# Contrast penalty of a cross quadrupole for one line direction

A cross quadrupole has four equal poles on the $x$ and $y$ axes of the illumination pupil. For lines parallel to $y$, the two poles on the $x$ axis can produce two-beam interference while the two on the $y$ axis add uniform light. This page derives the resulting contrast and compares it with that of a dipole.

## Premises and conventions

**Coordinates.** All lengths are wafer-scale lengths, so the magnification of the lens is already divided out. Lines run parallel to $y$ and repeat along $x$ with pitch $p$. Pupil coordinates are divided by the numerical aperture $\mathrm{NA}$, so the lens passes a plane wave when its pupil position lies within the unit circle. The vacuum wavelength is $\lambda$.

**Mask.** The mask is thin: it multiplies the incident field by a transmission $t(x)$ that does not depend on the angle of incidence. This transmission is real and even about $x=0$, the centre of a clear space.

**Lens.** The field is a scalar. Inside the unit circle the pupil has transmission 1 and no phase error; outside it has transmission 0.

**Source.** Different source points are mutually incoherent, so their intensities add. The four poles carry equal power and their total power is 1. A fully clear mask then gives intensity 1.

**Pole positions.** Define the normalised spacing of the diffraction orders,

$$g=\frac{\lambda}{p\,\mathrm{NA}} .$$

The pole centres are $(\pm g/2,0)$ and $(0,\pm g/2)$, and

$$\frac{2}{\sqrt5}<g<2 .$$

The poles are first treated as points. A later section gives the pole radius up to which the result stays the same.

**Contrast.** For an image with extreme intensities $I_{\max}$ and $I_{\min}$,

$$C=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}} .$$

## Step 1: the orders of the mask

A periodic transmission has the Fourier series

$$t(x)=\sum_m a_m e^{2\pi i m x/p},\qquad a_m=\frac1p\int_{-p/4}^{3p/4}t(x)\,e^{-2\pi i m x/p}\,dx .$$

Because $t$ is real and even, every $a_m$ is real and $a_{-m}=a_m$.

Take equal lines and spaces. The spaces have amplitude transmission 1. The lines have amplitude transmission $-\tau$, with $0\le\tau<1$; the minus sign is a phase shift of $\pi$. The intensity transmission of the lines is $T=\tau^2$, and $\tau=0$ is a binary mask.

The mean transmission is

$$a_0=\frac12\cdot1+\frac12\cdot(-\tau)=\frac{1-\tau}{2}.$$

For the first order, the odd part of the exponential integrates to zero, which leaves the cosine. Its integral over the space, from $-p/4$ to $p/4$, is $p/\pi$. Its integral over the line, from $p/4$ to $3p/4$, is $-p/\pi$. Hence

$$a_1=\frac1p\left[\frac p\pi-\tau\left(-\frac p\pi\right)\right]=\frac{1+\tau}{\pi}.$$

Both amplitudes are positive. The next three steps use this property and the symmetry $a_{-1}=a_1$, but not the particular values.

## Step 2: where the orders land in the pupil

A source point at $(\sigma_x,\sigma_y)$ illuminates the mask with the plane wave

$$\exp\left[\frac{2\pi i\,\mathrm{NA}}{\lambda}(\sigma_x x+\sigma_y y)\right].$$

Multiplication by $t(x)$ adds the spatial frequency $m/p$ along $x$. Since $m/p=(\mathrm{NA}/\lambda)\,mg$, order $m$ arrives at

$$(\sigma_x+mg,\ \sigma_y).$$

The orders therefore form a row parallel to the $x$ axis, at the height of the source point.

### Poles on the x axis

For the pole at $(g/2,0)$, order $m$ lies at $((m+\tfrac12)g,0)$.

- Orders $0$ and $-1$ lie at $+g/2$ and $-g/2$. They pass because $g<2$.
- Every other order lies at a distance of at least $3g/2$ from the centre. It is blocked because $g>2/\sqrt5>2/3$.

The pole at $(-g/2,0)$ gives the mirror image: orders $0$ and $+1$ pass.

### Poles on the y axis

For either pole at $(0,\pm g/2)$, order $m$ lies at squared radius

$$m^2g^2+\frac{g^2}{4}.$$

- Order $0$ has radius $g/2$ and passes because $g<2$.
- Orders with $|m|\ge1$ have squared radius at least $5g^2/4$. They are blocked because $g>2/\sqrt5$.

This is the origin of the lower limit on $g$. Below it, the first orders from the $y$ poles would enter the lens and those poles would also modulate the image.

## Step 3: the image from each pole

For the pole at $(g/2,0)$ the two transmitted waves have spatial frequencies $\pm1/(2p)$. The field is

$$E_x=a_0e^{i\pi x/p}+a_1e^{-i\pi x/p}.$$

Multiplying by the complex conjugate gives

$$I_x=a_0^2+a_1^2+a_0a_1\left(e^{2\pi i x/p}+e^{-2\pi i x/p}\right)
=a_0^2+a_1^2+2a_0a_1\cos\frac{2\pi x}{p}.$$

The opposite pole gives the complex conjugate field, and so the same intensity.

A pole on the $y$ axis sends one wave of amplitude $a_0$ to the wafer. One plane wave has uniform intensity:

$$I_y=a_0^2 .$$

## Step 4: the incoherent sum

Each pole has weight $1/4$, so each pair has weight $1/2$:

$$I(x)=\frac12I_x+\frac12I_y
=a_0^2+\frac{a_1^2}{2}+a_0a_1\cos\frac{2\pi x}{p}.$$

The cosine runs from $-1$ to $1$. Half the difference of the extremes is $a_0a_1$, and half their sum is $a_0^2+a_1^2/2$. The contrast of the cross quadrupole is therefore

$$\boxed{C_{\mathrm Q}=\frac{a_0a_1}{a_0^2+a_1^2/2}}$$

For lines parallel to $x$, a quarter turn of the whole arrangement exchanges the two pole pairs. The $y$ poles then modulate the image and the $x$ poles supply the background. At equal pitch and with the same mask amplitudes, both line directions have contrast $C_{\mathrm Q}$.

## Step 5: comparison with a dipole

Now put all the source power into the two poles at $(\pm g/2,0)$. The image is $I_x$, with contrast

$$C_{\mathrm D}=\frac{2a_0a_1}{a_0^2+a_1^2}.$$

Write $r=a_1/a_0$. Dividing numerators and denominators by $a_0^2$ gives

$$C_{\mathrm Q}=\frac{2r}{2+r^2},\qquad C_{\mathrm D}=\frac{2r}{1+r^2},$$

and therefore

$$\frac{C_{\mathrm Q}}{C_{\mathrm D}}=\frac{1+r^2}{2+r^2}=1-\frac{1}{2+r^2}.$$

The relative contrast penalty is

$$\Pi=1-\frac{C_{\mathrm Q}}{C_{\mathrm D}}=\frac{1}{2+r^2}=\frac{a_0^2/2}{a_0^2+a_1^2/2}.$$

The last form has a direct meaning. Its numerator is the mean intensity contributed by the $y$ poles, and its denominator is the mean intensity of the whole image. **The penalty equals the share of the image light that comes from the unmodulated poles.**

This share is smaller than one half, although the $y$ poles carry half of the source power. An $x$ pole delivers two orders to the wafer, with mean intensity $a_0^2+a_1^2$; a $y$ pole delivers one, with intensity $a_0^2$. Halving the source power that modulates the image thus halves the modulation amplitude, but does not halve the contrast.

For the equal-line binary mask, $a_0=1/2$ and $a_1=1/\pi$. The cross quadrupole gives $C_{\mathrm Q}=$ 0.53, against $C_{\mathrm D}=$ 0.91 for the dipole.

## Step 6: how the mask changes the penalty

For equal lines with amplitude transmission $-\tau$,

$$r=\frac2\pi\,\frac{1+\tau}{1-\tau}.$$

This ratio rises with $\tau$: the numerator grows while the positive denominator shrinks. The relative penalty $1/(2+r^2)$ consequently falls.

The contrast itself has a maximum. From $(r-\sqrt2)^2\ge0$ it follows that $2+r^2\ge2\sqrt2\,r$, hence

$$C_{\mathrm Q}\le\frac{1}{\sqrt2},$$

with equality at $r=\sqrt2$. Similarly, $(r-1)^2\ge0$ gives $C_{\mathrm D}\le1$, with equality at $r=1$. The dipole reaches full contrast when its two beams are equally strong. The quadrupole has its optimum at a stronger first order, because lowering $a_0$ also removes background.

Solving the expression for $r$ gives

$$\tau=\frac{\pi r-2}{\pi r+2}.$$

The corresponding optimum intensity transmissions $T=\tau^2$ are 4.93 % for the dipole and 14.4 % for the cross quadrupole.

The magnitude $\tau$ of the line amplitude transmission is varied in the plot of both contrasts, with lines and spaces kept equal. The dipole contrast peaks at $\tau=$ 0.222, the quadrupole contrast only at $\tau=$ 0.379. The quadrupole curve stays below the dipole curve, but the two draw together towards large $\tau$.

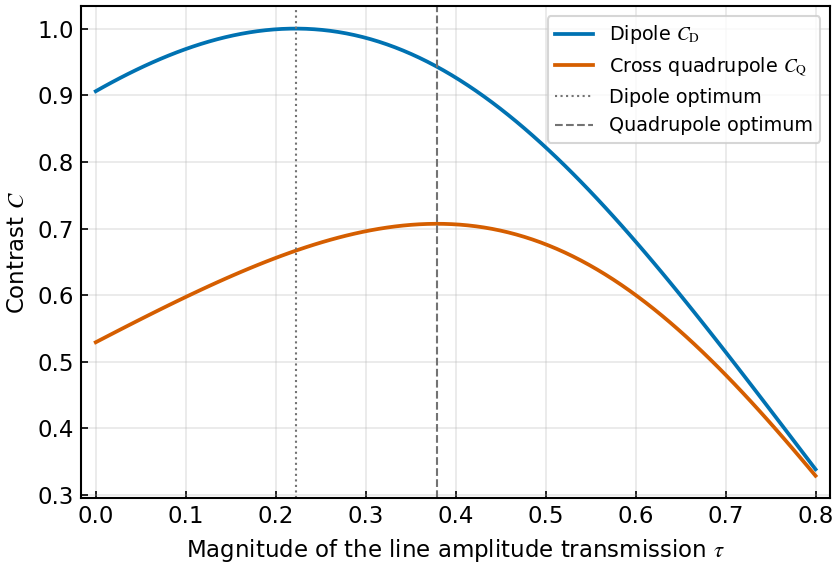

## How small the poles must be

Let each pole be a disc of radius $s$. A source point displaced by $(u,v)$ from a pole centre displaces all its orders by the same $(u,v)$, with $u^2+v^2\le s^2$. The same orders pass as before if two conditions hold:

1. The wanted orders stay inside: $g/2+s<1$.
2. The nearest unwanted orders stay outside: $\sqrt5\,g/2-s>1$.

The second condition also blocks the unwanted orders of the $x$ poles, whose undisplaced radii are at least $3g/2>\sqrt5\,g/2$. Together,

$$s<\min\left(1-\frac g2,\ \frac{\sqrt5\,g}{2}-1\right).$$

Displacement multiplies all waves from one source point by the common factor $\exp[2\pi i(\mathrm{NA}/\lambda)(ux+vy)]$. This factor has modulus 1 and disappears from the intensity. Within the stated bound, and with no pupil phase error, every point of a pole gives the same image as its centre. The boxed result then holds without any further small-pole approximation.

## Defocus does not change the penalty for point poles

Replace the premise of zero pupil phase by a phase $\phi(\rho)$ that depends on the pupil radius $\rho$ alone. Defocus has this form, because the longitudinal component of a wave vector depends on $\rho$ but not on the direction around the axis.

For a point pole on the $x$ axis, both transmitted orders lie at $\rho=g/2$. They acquire the common factor $e^{i\phi(g/2)}$, which disappears from $I_x$. For a point pole on the $y$ axis there is one transmitted wave, so its phase disappears from $I_y$. Hence $C_{\mathrm Q}$, $C_{\mathrm D}$ and $\Pi$ do not depend on $\phi$.

## A diagonal quadrupole avoids the penalty at smaller g

Move the four poles to $(\pm g/2,\pm g/2)$, with all four sign combinations, and require $2/\sqrt5<g<\sqrt2$. For lines parallel to $y$, each pole now sends order $0$ and one first order to pupil positions of radius $g/\sqrt2<1$. The remaining orders have radii of at least $\sqrt{10}\,g/2>1$.

Every pole therefore produces the two-beam image $I_x$, and the contrast is $C_{\mathrm D}$. The arrangement is unchanged by a quarter turn, so this also holds for lines parallel to $x$. The penalty of the cross quadrupole comes from the orientation of its poles, not from having four of them.

## What the contrast means for linewidth

Use a threshold model: a resist edge forms where the local exposure, dose times $I(x)$, equals a fixed threshold. Choose the nominal dose so that the threshold corresponds to the mean image intensity. The edges then lie at $x=\pm p/4$, and lines and spaces are equal.

Change the dose by a relative amount $\delta$. For an image with contrast $C$, the edge condition becomes

$$(1+\delta)\left(1+C\cos\frac{2\pi x}{p}\right)=1 .$$

Solving for the exposed width $w=2x$ gives

$$w=\frac p\pi\arccos\left[-\frac{\delta}{(1+\delta)C}\right].$$

At $\delta=0$ the argument is zero and its derivative is $-1/C$. Since the derivative of $\arccos u$ at $u=0$ is $-1$,

$$\left.\frac{dw}{d\delta}\right|_{\delta=0}=\frac{p}{\pi C}.$$

Lower contrast thus makes the linewidth more sensitive to dose, in inverse proportion to $C$. Each illumination has its own nominal dose here, because the mean intensities of the two images differ.

## Numerical illustration: ArF dry exposure

The given conditions are $\lambda=$ 193 nm, $\mathrm{NA}=$ 0.85, $p=$ 180 nm and an attenuated mask with $T=$ 6 %. Lines and spaces are equal.

**Check the pitch.** The order spacing is $g=$ 1.26, inside the required interval. At this wavelength and aperture, that interval corresponds to pitches between 114 nm and 254 nm. The pole centres belong at $g/2=$ 0.631, and the pole radius must stay below 0.369.

**Find the mask amplitudes.** With $\tau=\sqrt T=$ 0.245, the formulas of Step 1 give $a_0=$ 0.378 and $a_1=$ 0.396. Their ratio is $r=$ 1.05.

**Compare the images.** Intensities are relative to a fully clear mask. The last column is the first-order width change for a given dose error of 1 %.

| Illumination | Mean intensity | Modulation amplitude | Contrast | Width change (nm) |
|---|---:|---:|---:|---:|
| Cross quadrupole | 0.221 | 0.150 | 0.677 | 0.847 |
| Dipole | 0.300 | 0.299 | 0.999 | 0.574 |

The relative contrast penalty is $\Pi=$ 32.2 %, which is also the share of the image light supplied by the $y$ poles. The attenuated mask raises the quadrupole contrast from the binary value of 0.529 to 0.677, below the bound $1/\sqrt2$ derived above.